Static and dynamic dipole polarisability as a sum over states

1. Conventions and the result

The dipole polarisability α_ab(ω) links the dipole induced in an atom, ion or molecule to a weak electric field of angular frequency ω. This page derives its sum over states twice. Route A follows the wavefunction in time and evaluates the dipole. Route B solves an eigenvalue problem for an energy and differentiates that energy with respect to the field. The premises of the two routes are then compared, and the result is applied to a model of the Ca⁺ ion with its core.

We use SI units. An electron has mass m and charge −e, the indices a and b run over x, y and z, and a star or "c.c." denotes the complex conjugate. The premises are these.

P1. The nuclei are fixed. The N electrons have a Hermitian, time-independent Hamiltonian H₀ with orthonormal eigenstates |n⟩ and energies E_n.

P2. The ground state |0⟩ is non-degenerate, so ω_n0 = (E_n − E₀)/ħ is positive for n ≠ 0. If H₀ conserves the total spin projection, we work at one fixed value of that projection, and P2 refers to the states with that value.

P3. The field F(t) is classical and uniform over the system. It couples to the dipole operator μ = −e Σ_i r_i, where the sum runs over the electrons.

P4. The field is weak: the polarisability is defined by the term of first order in its amplitude.

P5. The frequency ω ≥ 0 lies a finite distance from every ω_n0.

P6. H₀ is spin-free and real in the position representation. This premise is first used in Section 4.

With a complex vector amplitude A, which can describe any polarisation, the Hamiltonian is

    H(t) = H₀ − μ·F(t),
    F(t) = ½[A exp(−iωt) + A* exp(iωt)].    (1)

The polarisability is defined by

    ⟨μ_a⟩(t) = ⟨0|μ_a|0⟩ + ½[P_a exp(−iωt) + c.c.] + O(A²),
    P_a = Σ_b α_ab(ω) A_b.    (2)

For a static field we set ω = 0 and take A real. Products of transition dipoles are abbreviated as

    M_ab(n) = ⟨0|μ_a|n⟩⟨n|μ_b|0⟩.    (3)

Since μ is Hermitian, M_ba(n) = M_ab(n)*. A shift of origin, or the inclusion of the nuclear dipole, adds a constant to μ. By orthogonality that constant drops out of M_ab(n) for n ≠ 0, so these products are independent of the origin for an ion as well as for a neutral system.

Below, Σ′_n is a sum over n ≠ 0, with an integral over the continuum if there is one. From P1 to P5, each route arrives at

    α_ab(ω) = (1/ħ) Σ′_n [M_ab(n)/(ω_n0 − ω) + M_ab(n)*/(ω_n0 + ω)].    (4)

Over a common denominator the numerator is M_ab(n)(ω_n0 + ω) + M_ab(n)*(ω_n0 − ω), so (4) is the same as

    α_ab(ω) = (2/ħ) Σ′_n [ω_n0 Re M_ab(n) + iω Im M_ab(n)]/(ω_n0² − ω²).    (5)

With P6 the imaginary term vanishes, which leaves the real symmetric tensor

    α_ab(ω) = (2/ħ) Σ′_n ω_n0 Re M_ab(n)/(ω_n0² − ω²).    (6)

Its isotropic mean, one third of the trace, is

    ᾱ(ω) = (e²/m) Σ′_n f_n/(ω_n0² − ω²),
    f_n = 2m ω_n0 Σ_a |⟨n|μ_a|0⟩|²/(3ħe²).    (7)

The dimensionless number f_n is the oscillator strength of the single state n. The strength of a degenerate level is the sum over its states.

2. Route A: the induced dipole from the time evolution

Step A1. Equations for the amplitudes.

Multiply the field in (1) by exp(ηt) with η > 0, so that it vanishes in the remote past, and let the system start there in |0⟩. Expand the state as

    |ψ(t)⟩ = Σ_n c_n(t) exp(−iE_n t/ħ) |n⟩.

Insert this in the Schrödinger equation iħ ∂ψ/∂t = H(t)ψ and project on ⟨n|. The terms in E_n cancel, and with ω_nl = (E_n − E_l)/ħ we obtain

    dc_n/dt = (i/ħ) Σ_l Σ_b ⟨n|μ_b|l⟩ F_b(t) exp(ηt) exp(iω_nl t) c_l.    (8)

Step A2. First order in the field.

At zeroth order c₀ = 1 and the other amplitudes are zero. Putting these values on the right of (8) gives the equation for the first-order corrections, which we call γ_n:

    dγ_n/dt = (i/2ħ) Σ_b ⟨n|μ_b|0⟩ exp(iω_n0 t + ηt) [A_b exp(−iωt) + A_b* exp(iωt)].    (9)

For real Ω, the integral of exp(iΩs + ηs) over s from −∞ to t is exp(iΩt + ηt)/[i(Ω − iη)], because the factor exp(ηs) removes the lower limit. We use this with Ω = ω_n0 − ω and with Ω = ω_n0 + ω. The factor i in the denominator cancels the one in (9), and

    γ_n(t) = (1/2ħ) Σ_b ⟨n|μ_b|0⟩ exp(iω_n0 t + ηt)
             × [A_b exp(−iωt)/(ω_n0 − ω − iη) + A_b* exp(iωt)/(ω_n0 + ω − iη)].    (10)

For n = 0 the right side of (9) is purely imaginary, since both ⟨0|μ_b|0⟩ and the field are real. Hence γ₀ + γ₀* = 0. To first order, γ₀ changes the phase of the ground-state amplitude and leaves the norm equal to 1.

Step A3. The expectation value of the dipole.

Keeping the terms of zeroth and first order in ⟨ψ|μ_a|ψ⟩ gives

    ⟨μ_a⟩(t) = ⟨0|μ_a|0⟩(1 + γ₀ + γ₀*) + Σ′_n [⟨0|μ_a|n⟩ γ_n exp(−iω_n0 t) + c.c.].    (11)

By Step A2 the first term is the permanent dipole, with no first-order correction. In the sum, exp(−iω_n0 t) cancels the factor exp(iω_n0 t) of (10), so the induced dipole oscillates at the frequency of the field.

Step A4. Collecting the terms in exp(−iωt).

There are two such terms for each n. One is the first fraction of (10), which comes with M_ab(n) A_b. The other is the complex conjugate of the second fraction, which comes with M_ab(n)* A_b and has the sign of iη reversed. The induced dipole is therefore ½ exp(ηt)[P_a exp(−iωt) + c.c.], with

    P_a = (1/ħ) Σ_b Σ′_n [M_ab(n)/(ω_n0 − ω − iη) + M_ab(n)*/(ω_n0 + ω + iη)] A_b.    (12)

Step A5. Removing the switch.

Assume that the ground-state moments ⟨0|μ_a²|0⟩ are finite. The Cauchy–Schwarz inequality and completeness then give

    Σ′_n |M_ab(n)| ≤ √(⟨0|μ_a²|0⟩⟨0|μ_b²|0⟩).

By P5 the denominators in (12) stay a finite distance from zero. The sum is thus bounded term by term by a convergent sum that does not depend on η, and the dominated convergence theorem lets us take η → 0 inside it. Comparison with the definition (2) gives (4), for ω = 0 as well as for ω > 0.

3. Route B: the derivative of the quasi-energy

Step B1. An eigenvalue problem for a periodic field.

Keep a finite set of eigenstates of H₀ that includes |0⟩. Take ω > 0 and let the field (1) act at all times, so that H(t) has the period T = 2π/ω. By Floquet's theorem the Schrödinger equation has solutions

    ψ(t) = exp(−iεt/ħ) u(t),    u(t + T) = u(t),

where the real number ε is the quasi-energy. Substitution gives

    K u = ε u,    K = K₀ + V,
    K₀ = H₀ − iħ ∂/∂t,    V = −μ·F(t).    (13)

On the periodic functions define the scalar product

    ⟨⟨u|w⟩⟩ = (1/T) ∫₀ᵀ ⟨u(t)|w(t)⟩ dt.

K is Hermitian in this product, because the boundary term from integrating the time derivative by parts vanishes by periodicity. Equation (13) is therefore a stationary eigenvalue problem in which time is one more coordinate.

Step B2. The unperturbed ladder and its couplings.

The functions |n,k⟩ = |n⟩ exp(ikωt), with k any integer, form an orthonormal basis. They are eigenfunctions of K₀ with eigenvalues E_n + kħω. We follow the eigenvalue that starts from u₀ = |0,0⟩ at zero field.

Assume that no ω_n0 with n ≠ 0 is an integer multiple of ω. Then E₀ is a simple, isolated eigenvalue of K₀. Since V is bounded in a finite set of states, the Rellich–Kato theorem on analytic perturbations applies: for small enough amplitude, ε and u are convergent power series in the real and imaginary parts of A. A shift of time by T/2 reverses the sign of A without changing ε, so the series for ε contains even orders alone.

The part of V that contains A lowers k by one, and the part that contains A* raises it by one. The non-zero couplings to u₀ are

    ⟨⟨n,−1|V|0,0⟩⟩ = −½ ⟨n|μ·A|0⟩,
    ⟨⟨n,+1|V|0,0⟩⟩ = −½ ⟨n|μ·A*|0⟩.    (14)

Step B3. The second-order quasi-energy.

Write u = u₀ + u₁ + u₂ + … and ε = E₀ + ε₁ + ε₂ + …, with the corrections to u orthogonal to u₀. The first and second orders of (13) are

    (K₀ − E₀) u₁ = (ε₁ − V) u₀,
    (K₀ − E₀) u₂ = (ε₁ − V) u₁ + ε₂ u₀.    (15)

Projecting the first equation on u₀ gives ε₁ = ⟨⟨u₀|V|u₀⟩⟩, which is zero because V changes k. Projecting it on any other basis function gives

    ⟨⟨n,k|u₁⟩⟩ = −⟨⟨n,k|V|0,0⟩⟩/[ħ(ω_n0 + kω)].

Projecting the second equation on u₀ gives ε₂ = ⟨⟨u₀|V|u₁⟩⟩. With (14) this becomes

    ε₂ = −(1/4ħ) Σ_n [|⟨n|μ·A|0⟩|²/(ω_n0 − ω) + |⟨n|μ·A*|0⟩|²/(ω_n0 + ω)].    (16)

This sum includes n = 0. The two numerators for n = 0 are equal, since ⟨0|μ|0⟩ is real, and the denominators are −ω and +ω, so the two terms cancel. For the other states, (3) gives

    |⟨n|μ·A|0⟩|² = Σ_ab A_a* M_ab(n) A_b,
    |⟨n|μ·A*|0⟩|² = Σ_ab A_a* M_ab(n)* A_b,

where the second line follows on exchanging the labels a and b. Hence

    ε₂ = −¼ Σ_ab A_a* Q_ab A_b,
    Q_ab = (1/ħ) Σ′_n [M_ab(n)/(ω_n0 − ω) + M_ab(n)*/(ω_n0 + ω)].    (17)

So far Q is the coefficient of an energy. It remains to show that it is the coefficient of the dipole in (2).

Step B4. From the energy to the dipole.

Rescale u so that ⟨⟨u|u⟩⟩ = 1. The time evolution is unitary, so ⟨u(t)|u(t)⟩ is constant, and ψ is then normalised at every instant. For a real parameter λ in K, differentiate ε = ⟨⟨u|K|u⟩⟩. The terms that contain ∂u/∂λ add up to ε times the derivative of the norm, which is zero. What remains is the Hellmann–Feynman relation

    ∂ε/∂λ = ⟨⟨u|∂K/∂λ|u⟩⟩.

Apply it to the real and imaginary parts of A_a, combined as ∂/∂A_a* = ½(∂/∂Re A_a + i ∂/∂Im A_a). This derivative treats A and A* as independent, so (1) gives ∂K/∂A_a* = −½ μ_a exp(iωt), and

    ∂ε/∂A_a* = −(1/2T) ∫₀ᵀ exp(iωt) ⟨μ_a⟩(t) dt.    (18)

Because u₁ consists of terms with k = ±1, the dipole has the form (2) to first order. The cycle average of exp(iωt) times that form is P_a/2. To first order, the right side of (18) is thus −P_a/4, while by (17) the left side is −¼ Σ_b Q_ab A_b. It follows that P_a = Σ_b Q_ab A_b. So α = Q, which is (4), and the light-induced shift of the ground state is

    ε₂ = −¼ Σ_ab A_a* α_ab(ω) A_b.    (19)

Step B5. The static field.

At ω = 0 the levels E₀ + kħω coincide, so we treat the constant field F through the eigenvalue problem of H₀ − μ·F itself. Equations (15) hold with H₀ in place of K₀ and with no index k. The same projections give the ground-state energy

    E(F) = E₀ − ⟨0|μ|0⟩·F − (1/ħ) Σ′_n Σ_ab F_a M_ab(n) F_b/ω_n0 + O(F³).    (20)

The Hellmann–Feynman relation now reads ⟨μ_a⟩ = −∂E/∂F_a. Differentiating the quadratic term produces M_ab + M_ba = 2 Re M_ab, so

    α_ab(0) = (2/ħ) Σ′_n Re M_ab(n)/ω_n0,    (21)

which is (4) at ω = 0. The quadratic term of (20) equals −½ Σ_ab F_a α_ab(0) F_b. For F = A cos ωt with real A, the cycle average of cos² ωt turns this factor ½ into the factor ¼ of (19).

4. The real tensor, its mean and its sign

Under P6, the complex conjugate of an eigenfunction of H₀ is an eigenfunction with the same energy. The non-degenerate ground state can then be chosen real, and each excited level has a real basis. In that basis every M_ab(n) is real. The sum of M_ab(n) over a level contains the projector on that level and is therefore the same in any basis. The imaginary term of (5) vanishes, which proves (6). Without P6, (6) is the symmetric part of the tensor, because Re M_ab is symmetric in a and b and Im M_ab is antisymmetric.

The diagonal products M_aa(n) = |⟨n|μ_a|0⟩|² are real with or without P6. One third of the trace of (5) is therefore

    ᾱ(ω) = (2/3ħ) Σ′_n ω_n0 Σ_a |⟨n|μ_a|0⟩|²/(ω_n0² − ω²),

and inserting the definition of f_n gives (7).

To fix the total strength, let the set of states be complete and let H₀ be the kinetic energy Σ_i p_i²/2m plus a potential energy that depends on positions alone. The potential commutes with μ_a, and the canonical commutation relation gives

    [μ_a, [H₀, μ_a]] = Ne²ħ²/m.

Inserting the complete set, the ground-state expectation value of the left side is 2ħ Σ′_n ω_n0 |⟨n|μ_a|0⟩|². Summing over the three directions gives the Thomas–Reiche–Kuhn sum rule

    Σ′_n f_n = N.    (22)

By P2 no f_n is negative, and by (22) they are not all zero. Hence

    ᾱ(0) = (e²/m) Σ′_n f_n/ω_n0² > 0.    (23)

Between ω = 0 and the lowest transition with f_n > 0, each non-zero term of (7) is positive and grows with ω, so ᾱ(ω) ≥ ᾱ(0) in that range. Each term changes sign as ω passes its own transition frequency.

5. What each route assumes

Both routes use P1 to P5 to reach (4), and both use P6 to reduce it to (6). Non-degeneracy enters Route A by singling out the initial state and by keeping the static denominators away from zero. It enters Route B by making the unperturbed eigenvalue simple. Both use a Hermitian Hamiltonian with a classical field, so the transition frequencies in (4) are real and the lines have no width. The sum rule (22) needs the further premises of a complete set and a local potential.

Route A assumes a history. The system starts in |0⟩, and the field grows as exp(ηt). The expansion to first order in A is taken to exist, and it is made before the limit η → 0. By (10), the first-order amplitude γ_n of an excited state is small compared with 1 when |⟨n|μ·A|0⟩| is small compared with ħ|ω_n0 − ω| and |⟨n|μ·A*|0⟩| is small compared with ħ(ω_n0 + ω). With finite moments ⟨0|μ_a²|0⟩, the route admits infinitely many states and a continuum that lies above ħω. It covers ω = 0 in the same calculation and places no condition on multiples of ω.

Route B assumes a state instead of a history: the field is periodic at all times, and the system occupies the Floquet state that tends to |0⟩ as A → 0. It uses a finite set of states and requires that no ω_n0 be an integer multiple of ω. The static field needs the separate Step B5. For an infinite spectrum, the set is enlarged in (4) after the derivative has been taken. In return for these premises, the route gives a convergent series in the field and identifies the polarisability with the energy shift (19).

Neither route uses a result of the other. Where both sets of premises hold, their agreement shows that slow switching produces, to first order, the dipole of the Floquet state connected to |0⟩.

6. A model Ca⁺ ion with its core correction

The model has the electron count of Ca⁺, with 18 electrons in closed shells and one valence electron in an s orbital above them. All electrons move independently in one spherical, local, spin-free potential, and the empty spatial orbitals lie above the valence orbital. The two orientations of the valence spin have the same energy, but neither H₀ nor μ changes the spin projection. With the valence spin fixed as up, the ground determinant is non-degenerate, and P2 and P6 hold. The state is spherical, so α_ab = α δ_ab with α = ᾱ.

Since μ is a sum of one-electron operators, it connects the ground determinant to determinants in which one electron has moved from an occupied spin-orbital i to an empty one j. With ω_ji the difference of the orbital energies divided by ħ, define

    f_ij = 2m ω_ji Σ_a |⟨j|r_a|i⟩|²/(3ħ),
    g_ij = (e²/m) f_ij/(ω_ji² − ω²).

Both change sign when i and j are exchanged. Equation (7) is the sum of g_ij over occupied i and empty j. Calling the occupied valence spin-orbital v, we split it as

    α = α_v + α_c + α_vc,
    α_v = Σ(j empty) g_vj,
    α_c = Σ(i in core) Σ(j outside core) g_ij,
    α_vc = −Σ(i in core) g_iv.    (24)

Here α_c is the polarisability of the bare ionic core in the same potential. It counts transitions into v, which the Pauli principle forbids once v is occupied, and α_vc removes them.

Let f_b = Σ(i in core) f_iv be the blocked strength. The double commutator behind (22), taken for one electron in the orbital v, gives Σ_j f_vj = 1, with j running over all spin-orbitals. The core orbitals contribute −f_b to this sum, so the upward valence transitions carry f_v = 1 + f_b. The bare core carries the strength 18 by (22). The blocked strength cancels in the total, which is 19, the number of electrons.

We now replace the spectrum by four effective lines that obey these sums. Their parameters are assumed round values, and all the numbers below are results of this model, not data for the real ion.

• The valence s → p line lies at an assumed ħω_v = 3 eV. With an assumed f_b = 0.1, it carries f_v = 1.1.

• Core line 1, at an assumed ħω₁ = 30 eV, stands for the transitions into the valence s orbital. In the bare core both spins can make them, so f₁ = 2f_b.

• Core line 2 lies at an assumed ħω₂ = 40 eV and has an assumed strength f₂ = 6.

• Core line 3 lies at an assumed ħω₃ = 300 eV and carries the rest of the core strength, f₃ = 11.8.

The three parts of (24) become

    α_v = (e²/m) f_v/(ω_v² − ω²),
    α_c = (e²/m) [f₁/(ω₁² − ω²) + f₂/(ω₂² − ω²) + f₃/(ω₃² − ω²)],
    α_vc = −(e²/m) f_b/(ω₁² − ω²).    (25)

The table gives them in the atomic unit of polarisability, 4πε₀a₀³ = 1.649 × 10⁻⁴¹ C m²/V, where a₀ is the Bohr radius and ε₀ the vacuum permittivity.

    ħω (eV)     α_v        α_c       α_vc       α
    0     90.50     3.038     -0.0823     93.46
    1     101.81     3.040     -0.0824     104.77
    2     162.90     3.046     -0.0826     165.86
    4     -116.36     3.069     -0.0838     -113.37

The core correction α_c + α_vc holds 94.2 % of the oscillator strength but supplies 3.2 % of the static polarisability, because (23) weights each line by 1/ω_n0². Between the first and last rows this correction rises by 1.0 %. The last row lies above the valence line, where α_v and the total are negative. Route A covers every row. Route B as stated excludes, for example, ħω = 1 eV, where ω_v = 3ω.

The steep rise of α towards the valence line comes from the term of (4) with the denominator ω_v − ω. The figure shows, on a logarithmic scale, the total below that line and the three parts that add up to it: the two terms of (4) that make up α_v, with ħω_v = 3 eV and f_v = 1.1, and the core correction. The two valence terms are equal at ω = 0, at 45.3 atomic units each, and then one grows while the other falls, whereas the core correction stays near 3.0 atomic units throughout.

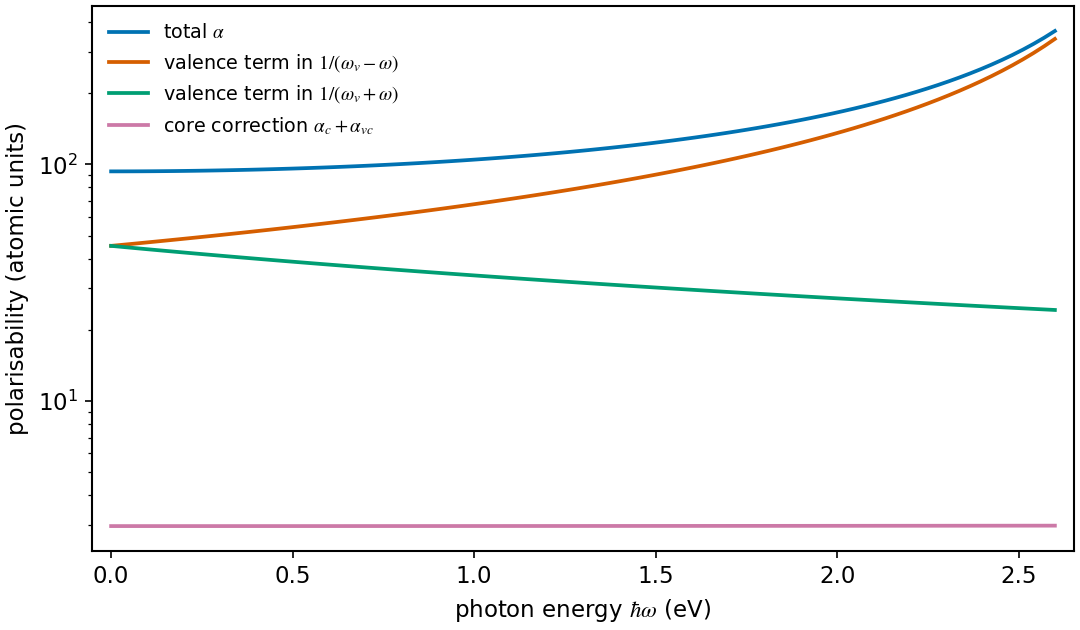

The valence line also allows a direct comparison of the dipole coefficient with a quasi-energy. Take a real amplitude A along z and keep the states s and p_z. Each of the three p states carries f_v/3, so by (7) the transition dipole d = |⟨p_z|μ_z|s⟩| obeys

    d² = ħe²f_v/(2mω_v),

which gives d = 2.23 ea₀. Measure energies from the s level. The operator K of (13) couples |s,0⟩ to a chain of functions with diagonal elements kħω for even k (state s) and ħω_v + kħω for odd k (state p_z). Neighbours in the chain are coupled by −dA/2.

Choose ħω = 2 eV, for which ω_v is not an integer multiple of ω, and A = 1.0 × 10⁸ V/m. Diagonalising the chain from k = −3 to k = 3 gives −0.0419080 meV for the eigenvalue connected to |s,0⟩. Equation (19), with α_v from (25), gives −α_v A²/4 = −0.0419098 meV. The relative difference is 4.3 × 10⁻⁵. Halving A divides it by 4.00, in agreement with Step B2, by which the next term of the quasi-energy is of fourth order in the field.